# Inferring line placement error from Bragg and diffuse X-ray scattering

## The problem

A mask carries chromium lines at a pitch $p$ = 200 nm. Each line is displaced sideways from its design position by a random amount. A small-angle X-ray scattering profile is recorded in transmission, with the scattering vector $q$ along the direction $x$ across the lines. It shows Bragg orders at $q_h=2\pi h/p$, with integer $h$, on a smooth diffuse level.

Two readings are taken at each order:

- $B_h$ is the area of the peak above the diffuse level.
- $C_h$ is the height of the diffuse level at $q_h$, multiplied by the order spacing $2\pi/p$.

Both have the same arbitrary unit. The values below were made for this exercise, contain no instrument background and are rounded to three figures.

| $h$ | $q_h$ (nm⁻¹) | $B_h$ | $C_h$ |
|---|---|---|---|
| 1 | 0.0314 | 983000 | 15100 |
| 3 | 0.0942 | 87700 | 14100 |
| 5 | 0.157 | 21800 | 10200 |
| 7 | 0.220 | 6040 | 7250 |
| 9 | 0.283 | 1700 | 4300 |

All ten readings have independent errors. The relative standard uncertainty is $\epsilon_B$ = 2% for each peak and $\epsilon_C$ = 4% for each diffuse reading.

**Task.** Find the standard deviation $\sigma$ of the line placement and the blur $s$ of the line edges, each with its uncertainty.

## The forward model

The results hold under four premises.

1. Scattering is kinematic (first Born approximation), and the polarisation factor is set to one.
2. The beam illuminates $N$ identical lines coherently. Line $n$ is shifted rigidly to $x_n=np+u_n$.
3. The $u_n$ are independent Gaussian variables with zero mean and standard deviation $\sigma$. The recorded profile is the average $\langle\cdots\rangle$ over them.
4. The electron density of one line, projected along the beam, is a rectangle convolved with a unit-area Gaussian of standard deviation $s$. The rectangle has an assumed width $w=p/2$ = 100 nm.

Let $f(q)$ be the Fourier transform of one line's projected density. The amplitude is $f(q)\sum_n e^{iqx_n}$, so the mean intensity is

$$
\langle I\rangle=|f|^2\sum_{n,m}e^{iq(n-m)p}\,\big\langle e^{iq(u_n-u_m)}\big\rangle .
$$

For one displacement, the Gaussian integral gives

$$
\langle e^{iqu}\rangle=\int_{-\infty}^{\infty}\frac{e^{-u^2/2\sigma^2}}{\sigma\sqrt{2\pi}}\,e^{iqu}\,du=e^{-q^2\sigma^2/2}.
$$

For $n\ne m$, independence makes the pair average a product of two such factors. This product is the Debye–Waller factor of the intensity,

$$
D(q)=e^{-q^2\sigma^2}.
$$

For $n=m$ the displacement cancels and the average is 1. Writing this as $D+(1-D)$ gives every pair the factor $D$ and leaves $N$ extra diagonal terms:

$$
\langle I\rangle=|f|^2\big[D\,S_N+N(1-D)\big],\qquad
S_N=\frac{\sin^2(Nqp/2)}{\sin^2(qp/2)}. \tag{1}
$$

The first term is the intensity of the perfect grating multiplied by $D$. Its first zeros lie at $q_h\pm2\pi/(Np)$ whatever $\sigma$ is, so the orders weaken without broadening. The second term is the diffuse level, proportional to $1-D$.

The function $S_N/N$ has area $2\pi/p$ in each period and tends to zero between the orders as $N$ grows. We take the limit of large $N$, in which it becomes $(2\pi/p)\sum_h\delta(q-q_h)$. The two readings are then

$$
B_h=G_hD_h,\qquad C_h=G_h(1-D_h), \tag{2}
$$

where $D_h=D(q_h)$ and $G_h$ is $|f(q_h)|^2$ times a constant common to all orders. The sum $B_h+C_h=G_h$ does not depend on $\sigma$: what the peak loses appears in the diffuse reading.

By premise 4 and the convolution theorem,

$$
f(q)\propto\frac{2}{q}\sin\frac{qw}{2}\;e^{-q^2s^2/2}.
$$

With $w=p/2$ the even orders vanish, and the odd ones have

$$
G_h=\frac{K}{h^2}\,e^{-q_h^2s^2}. \tag{3}
$$

The unknown scale $K$ absorbs the flux, the exposure, the line height and the scattering contrast of the chromium.

## Separating the two unknowns

Equations (2) and (3) give

$$
\ln(h^2B_h)=\ln K-q_h^2(\sigma^2+s^2). \tag{4}
$$

The peaks by themselves therefore fix $\sigma^2+s^2$ and cannot tell placement error from edge blur. The diffuse readings separate the two, because the ratio $C_h/B_h$ removes $G_h$ and the sum removes $D_h$:

$$
v_h\equiv\frac{1}{q_h^2}\ln\!\Big(1+\frac{C_h}{B_h}\Big)=\sigma^2, \tag{5}
$$

$$
z_h\equiv\ln\big[h^2(B_h+C_h)\big]=\ln K-q_h^2s^2. \tag{6}
$$

Equation (5) uses neither the scale nor the line shape of premise 4.

## Placement error and its uncertainty

Write $\delta$ for an error and $\Delta$ for a standard uncertainty, and work to first order in the errors. Differentiating (5), with $D_h=B_h/(B_h+C_h)$ taken from the data, gives

$$
\delta v_h=\frac{1-D_h}{q_h^2}\left(\frac{\delta C_h}{C_h}-\frac{\delta B_h}{B_h}\right). \tag{7}
$$

Independent errors add in quadrature, so

$$
\Delta v_h=\frac{1-D_h}{q_h^2}\,\epsilon,\qquad \epsilon=\sqrt{\epsilon_B^2+\epsilon_C^2}.
$$

Here $\epsilon$ = 4.47%. Since $\delta\sigma=\delta v/(2\sigma)$, a single order determines $\sigma$ with relative uncertainty

$$
\frac{\Delta\sigma}{\sigma}=\frac{\epsilon}{2}\,\frac{1-e^{-y}}{y},\qquad y=q_h^2\sigma^2 .
$$

The last fraction equals $\int_0^1e^{-yt}dt$, which falls from 1 as $y$ grows. At equal relative errors, higher orders thus carry more weight.

| $h$ | $D_h$ | $v_h$ (nm²) | $\Delta v_h$ (nm²) |
|---|---|---|---|
| 1 | 0.985 | 15.45 | 0.69 |
| 3 | 0.861 | 16.78 | 0.70 |
| 5 | 0.681 | 15.56 | 0.58 |
| 7 | 0.454 | 16.31 | 0.50 |
| 9 | 0.283 | 15.78 | 0.40 |

With weights $a_h=1/(\Delta v_h)^2$, minimising $\chi^2=\sum_h a_h(v_h-v)^2$ gives

$$
\hat v=\frac{\sum_h a_hv_h}{\sum_h a_h},\qquad \Delta\hat v=\Big(\sum_h a_h\Big)^{-1/2}.
$$

Errors in the weights multiply the residuals $v_h-\hat v$ and so enter at second order. The data yield $\hat v$ = 15.94 ± 0.24 nm², or

$\sigma$ = **3.99 ± 0.03 nm**.

The minimum is $\chi^2$ = 3.1, below its expected value of 4 for five readings and one parameter. The five orders are consistent with a single $\sigma$.

## Edge blur and its uncertainty

Differentiating (6) gives

$$
\delta z_h=D_h\frac{\delta B_h}{B_h}+(1-D_h)\frac{\delta C_h}{C_h},
$$

so the inverse variance of $z_h$ is $W_h=[D_h^2\epsilon_B^2+(1-D_h)^2\epsilon_C^2]^{-1}$. Let $d_h$ be $q_h^2$ minus its mean weighted with $W_h$, and let $Q=\sum_hW_hd_h^2$. The least-squares line of $z_h$ against $q_h^2$ gives

$$
s^2=-\frac{1}{Q}\sum_hW_hd_hz_h,\qquad \Delta(s^2)=Q^{-1/2}.
$$

The uncertainty follows from summing the variances $(W_hd_h/Q)^2/W_h$. For the assumed line shape, $s^2$ = 8.99 ± 0.38 nm², or

$s$ = **3.00 ± 0.06 nm**.

The same line fit applied to (4), with equal weights $1/\epsilon_B^2$, gives $\sqrt{\sigma^2+s^2}$ = 4.98 ± 0.03 nm. Reading this decay of the peaks as placement error would overstate $\sigma$ by 25%.

## Errors shared by all orders

**Calibration of the diffuse level.** Suppose every $C_h$ is too high by the same fraction $g$. Equation (7) gives

$$
\delta\sigma=\frac{g}{2\sigma}\,\frac{\sum_h a_h(1-D_h)/q_h^2}{\sum_h a_h}.
$$

All terms have the same sign, so averaging over orders does not cancel them. An assumed $g$ = 5% raises $\sigma$ by 0.074 nm, more than twice its random uncertainty.

**Line width.** Suppose the true width is $p/2+\eta$. Each odd $G_h$ then gains a factor $\cos^2(q_h\eta/2)$, whose logarithm is $-q_h^2\eta^2/4$ to lowest order in $\eta$. The fit of (6) returns $s^2+\eta^2/4$ in place of $s^2$. An assumed $\eta$ = 2 nm adds 1.0 nm², more than twice the random uncertainty of $s^2$. The factor cancels in (5), so $\sigma$ is unchanged.

## Comparison with the generating values

The readings were made from (2) and (3) with $\sigma$ = 4 nm, an assumed blur $s$ = 3 nm and an assumed scale $K$ = 1000000. Each was then offset by less than its stated uncertainty and rounded. Both inferred lengths lie within one standard uncertainty of their generating values. At the inferred $\sigma$, placement error moves 1.6% of the first order and 72% of the ninth into the diffuse level.

The gap between the two straight lines in the figure grows as $q^2\sigma^2$ on the logarithmic scale and measures the placement error alone. The lines are (6) and (4), drawn against $q^2$ for the generating values $\sigma$ = 4 nm, $s$ = 3 nm and $K$ = 1000000. The sums $h^2(B_h+C_h)$ follow the upper line, whose decay is set by $s^2$, while the peaks $h^2B_h$ follow the lower one, whose decay is set by $\sigma^2+s^2$.

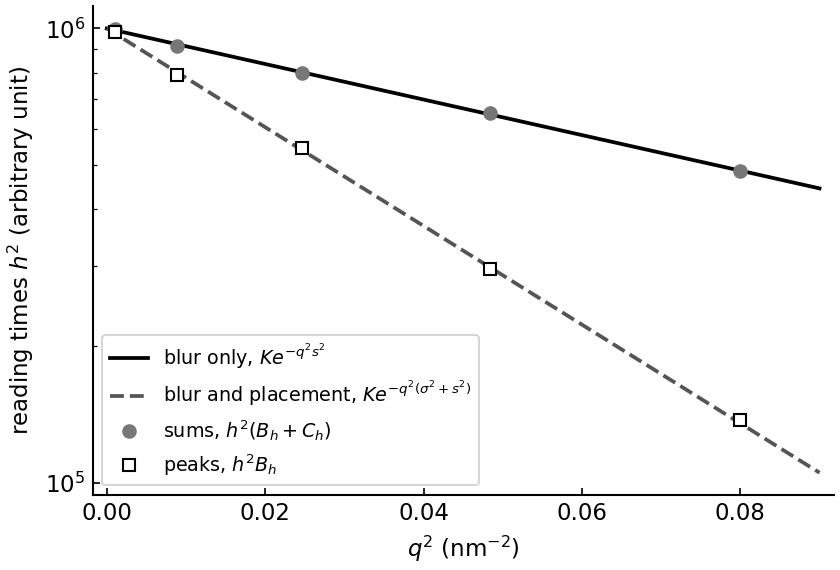

